\section*{Frumkin isotherm and its critical point, starting from two sites}

\subsection*{1. Model and conventions}

A model wiring-metal film faces an electrolyte at fixed temperature $T$ and electrode potential. Its surface offers a square lattice of equivalent sites, each empty or holding one anion.

\begin{itemize}
\item $\theta$ is the occupied fraction of sites, and $c$ is the anion concentration in an ideal dilute solution.
\item $\beta$ is the adsorption coefficient, defined so that non-interacting anions obey $\beta c=\theta/(1-\theta)$. Write $x=\beta c$.
\item $w$ is the energy of a nearest-neighbour pair: $w>0$ repels, $w<0$ attracts. It does not depend on coverage. $Z=4$ is the coordination number.
\end{itemize}

Mean-field premise: the total coupling $Zw$ of a site is spread equally over all other sites. With $N$ sites, every pair then has energy $Zw/(N-1)$. Define
\begin{equation}
a=-\frac{Zw}{2kT},
\end{equation}
so attraction means $a>0$. The statistical weight of $n$ adsorbed anions is $W_n x^n$ with
\begin{equation}
W_n=\binom{N}{n}\exp\!\left[\frac{a\,n(n-1)}{N-1}\right].
\end{equation}
The numbers $n$ and $n+1$ are equally probable at $\ln x=y_n$, where
\begin{equation}
y_n=\ln\frac{W_n}{W_{n+1}}=\ln\frac{n+1}{N-n}-\frac{2an}{N-1}.
\end{equation}
The sequence $y_n$ is the isotherm at prescribed coverage. It has a loop if $y_n<y_{n-1}$ for some $n$.

\subsection*{2. Smallest case: two sites}

For $N=2$ the grand partition function and the coverage are
\begin{equation}
\Xi=1+2x+x^2e^{2a},\qquad
\theta=\frac{x+x^2e^{2a}}{1+2x+x^2e^{2a}}.
\end{equation}
The two steps are
\begin{equation}
y_0=-\ln 2,\qquad y_1=\ln 2-2a .
\end{equation}

\textbf{Midpoint.} The mean of $y_0$ and $y_1$ is $-a$. At $\ln x=-a$ the weights of $n=0,1,2$ are $1,\,2e^{-a},\,1$. Hence $\theta=1/2$ for every $a$, and
\begin{equation}
P_1=\frac{1}{1+e^{a}} .
\end{equation}

\textbf{Loop.} $y_1<y_0$ requires $a>\ln 2$. At the midpoint this is the condition $2e^{-a}<1$: the half-filled pair is then less probable than the empty pair and than the full pair.

\textbf{Slope.} The coverage at prescribed $x$ stays single-valued, because $d\theta/d\ln x$ equals the variance of $n$ divided by $N$, which is positive. At the midpoint of the pair
\begin{equation}
\frac{d\theta}{d\ln x}=\frac{1}{4}\left(1+\tanh\frac{a}{2}\right).
\end{equation}

\textbf{Numbers.} Take $T=$ 300 K and an assumed $|w|=$ 50 meV, which gives $|a|=$ 3.87.
\begin{itemize}
\item Attraction: $y_1$ lies 6.35 below $y_0$, so there is a loop. At the midpoint $P_1=$ 0.0205.
\item Repulsion: $y_1$ lies 9.12 above $y_0$, so there is no loop. At the midpoint $P_1=$ 0.980: one site is filled and the other empty.
\end{itemize}

\subsection*{3. From two sites to the Frumkin isotherm}

Let $N\to\infty$ at fixed $n/N=\theta$. Then $y_n$ becomes
\begin{equation}
\ln\beta c=\ln\frac{\theta}{1-\theta}-2a\theta
\quad\Longleftrightarrow\quad
\beta c=\frac{\theta}{1-\theta}\,e^{-2a\theta}.
\end{equation}
This is the Frumkin isotherm. For the loop, take the difference of successive steps:
\begin{equation}
y_n-y_{n-1}=\ln\!\left[1+\frac{N+1}{n(N-n)}\right]-\frac{2a}{N-1}.
\end{equation}
For even $N$ it is smallest at $n=N/2$, since $n(N-n)$ is largest there. The loop therefore opens at half coverage, when $a$ exceeds
\begin{equation}
a_N=(N-1)\ln\!\left(1+\frac{2}{N}\right)\;\longrightarrow\;2\qquad(N\to\infty).
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
$N$ & 2 & 4 & 100 & $\infty$\\
$a_N$ & 0.693 & 1.22 & 1.96 & 2
\end{tabular}
\end{center}

Multiplied by $N-1$, the step difference tends to the slope of the Frumkin isotherm:
\begin{equation}
\frac{d\ln\beta c}{d\theta}=\frac{1}{\theta(1-\theta)}-2a .
\end{equation}
Its zeros are the spinodals,
\begin{equation}
\theta(1-\theta)=\frac{1}{2a},\qquad
\theta_\pm=\frac12\left(1\pm\sqrt{1-\frac{2}{a}}\right).
\end{equation}
They are distinct for $a>2$ and merge at the critical point $a=2$, $\theta=1/2$. For attraction of fixed strength this is the temperature
\begin{equation}
kT_c=\frac{Z|w|}{4}.
\end{equation}
The assumed $|w|$ gives $T_c=$ 580 K. At 300 K the spinodals of the attractive model lie at $\theta=$ 0.153 and 0.847.

\subsection*{4. Coexistence}

At $\ln x=-a$ the weights become
\begin{equation}
W_nx^n=\binom{N}{n}\exp\!\left[-\frac{a\,n(N-n)}{N-1}\right],
\end{equation}
unchanged under $n\to N-n$. For large $N$, minus their logarithm per site is
\begin{equation}
\omega(\theta)=s(\theta)+a\,\theta(1-\theta),\quad
s(\theta)=\theta\ln\theta+(1-\theta)\ln(1-\theta).
\end{equation}
Put $m=2\theta-1$. Then $d\omega/dm=\operatorname{artanh}m-am/2$, and stationary points satisfy
\begin{equation}
2\operatorname{artanh}m=a\,m .
\end{equation}
The function $\operatorname{artanh}m$ starts with slope 1, is convex for $m>0$ and diverges at $m=1$. So for $a>2$ there is one positive root. The derivative changes there from negative to positive, which makes it a minimum. Its mirror image $-m$ is equally deep. A shift of $\ln x$ by $\epsilon$ adds $-\epsilon\theta$ to $\omega$ and favours one minimum, so the two phases coexist at
\begin{equation}
\ln\beta c=-a .
\end{equation}
For the attractive model $m=$ 0.951, and the coexisting coverages are 0.0247 and 0.975.

Without interaction ($a=0$) the Frumkin isotherm rises at every coverage, at the critical value $a=2$ it is just level at $\theta=1/2$, and for the attractive model, $a=$ 3.87, it has a loop. The figure shows $\ln\beta c+a$ against $\theta$ for these three values, so that the symmetric point lies at zero each time. The outer two crossings of the loop with the zero line are the coexisting coverages, 0.0247 and 0.975.

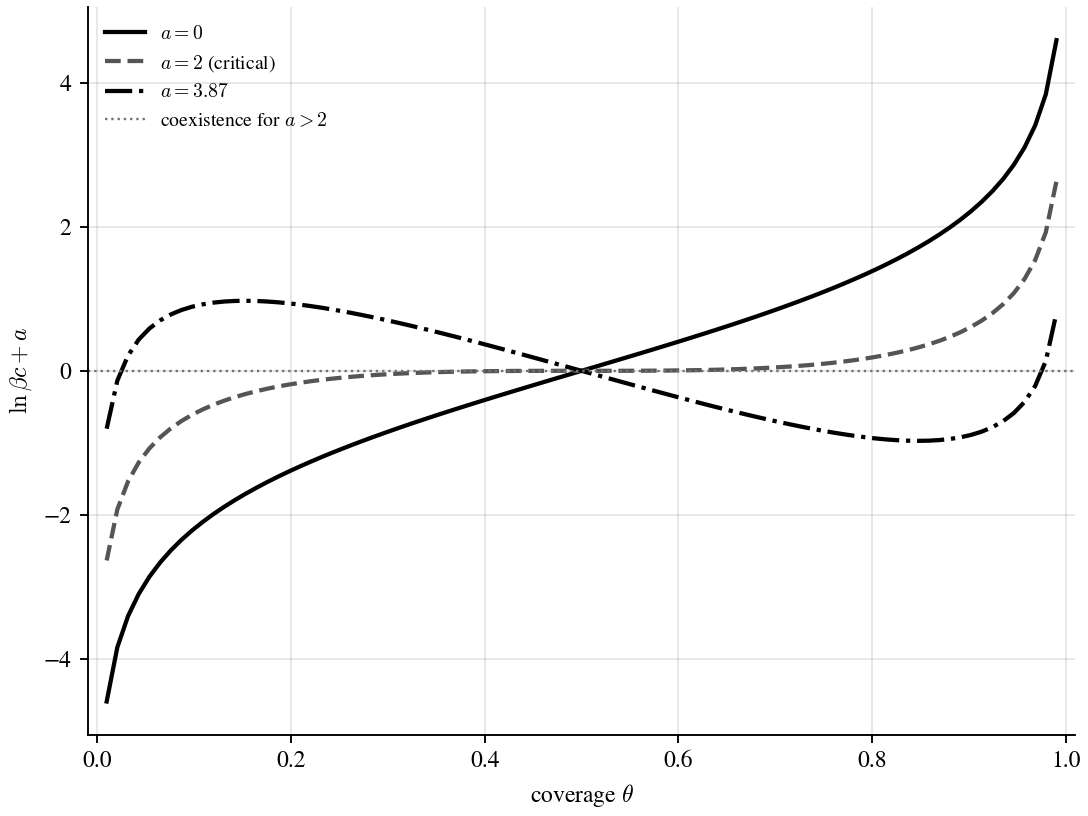

\subsection*{5. Repulsion: the same threshold, another order}

For $w>0$, $a$ is negative and the slope of the Frumkin isotherm is positive at every coverage: no loop, no condensation. The pair shows what can happen instead, namely one site filled and its neighbour empty.

Split the square lattice into two sublattices A and B, so that all neighbours of an A site are B sites. Take $M$ sites of each kind and spread the coupling $Zw$ of a site equally over the $M$ sites of the other kind. For $M=1$ this is again the pair of Section 2. For large $M$ the free energy per site, in units of $kT$ and without the term linear in total coverage, is
\begin{equation}
\varphi=\tfrac12\left[s(\theta_A)+s(\theta_B)\right]-a\,\theta_A\theta_B .
\end{equation}
At $\theta_A=\theta_B=\theta$ its matrix of second derivatives has the eigenvalues
\begin{equation}
\lambda_{\rm uniform}=\frac{1}{2\theta(1-\theta)}-a,\qquad
\lambda_{\rm alternating}=\frac{1}{2\theta(1-\theta)}+a .
\end{equation}
The first vanishes at the Frumkin spinodals. The second vanishes at $\theta(1-\theta)=1/(2|a|)$ when $a<0$. Repulsion thus makes the uniform layer unstable towards alternating occupation once $a<-2$, first at $\theta=1/2$.

At fixed half coverage write $\theta_{A,B}=(1\pm m)/2$. Then $d\varphi/dm=\operatorname{artanh}m-|a|m/2$, the function of Section 4 with $|a|$ in place of $a$. For the repulsive model the sublattice coverages are therefore 0.975 and 0.0247, and the uniform layer is unstable between $\theta=$ 0.153 and 0.847.

\subsection*{6. Pair and general statement compared}

\begin{center}
\begin{tabular}{lcc}
 & two sites & $N\to\infty$\\
\hline
$\ln\beta c$ at the symmetric point & $-a$ & $-a$\\
coverage where the loop opens & $1/2$ & $1/2$\\
loop for & $a>\ln 2$ & $a>2$\\
$d\theta/d\ln\beta c$ at $\theta=1/2$ & $\frac14\left(1+\tanh\frac a2\right)$ & $\dfrac{1}{4-2a}$ \ ($|a|<2$)
\end{tabular}
\end{center}

The first two lines agree for all $a$. The slopes agree to first order in $a$, both being $\frac14(1+\frac a2)$. At $a\to2$ the slope of the large system diverges, while that of the pair remains finite. The pair thus fixes the symmetric point, and the limit $N\to\infty$ supplies the critical value $a=2$.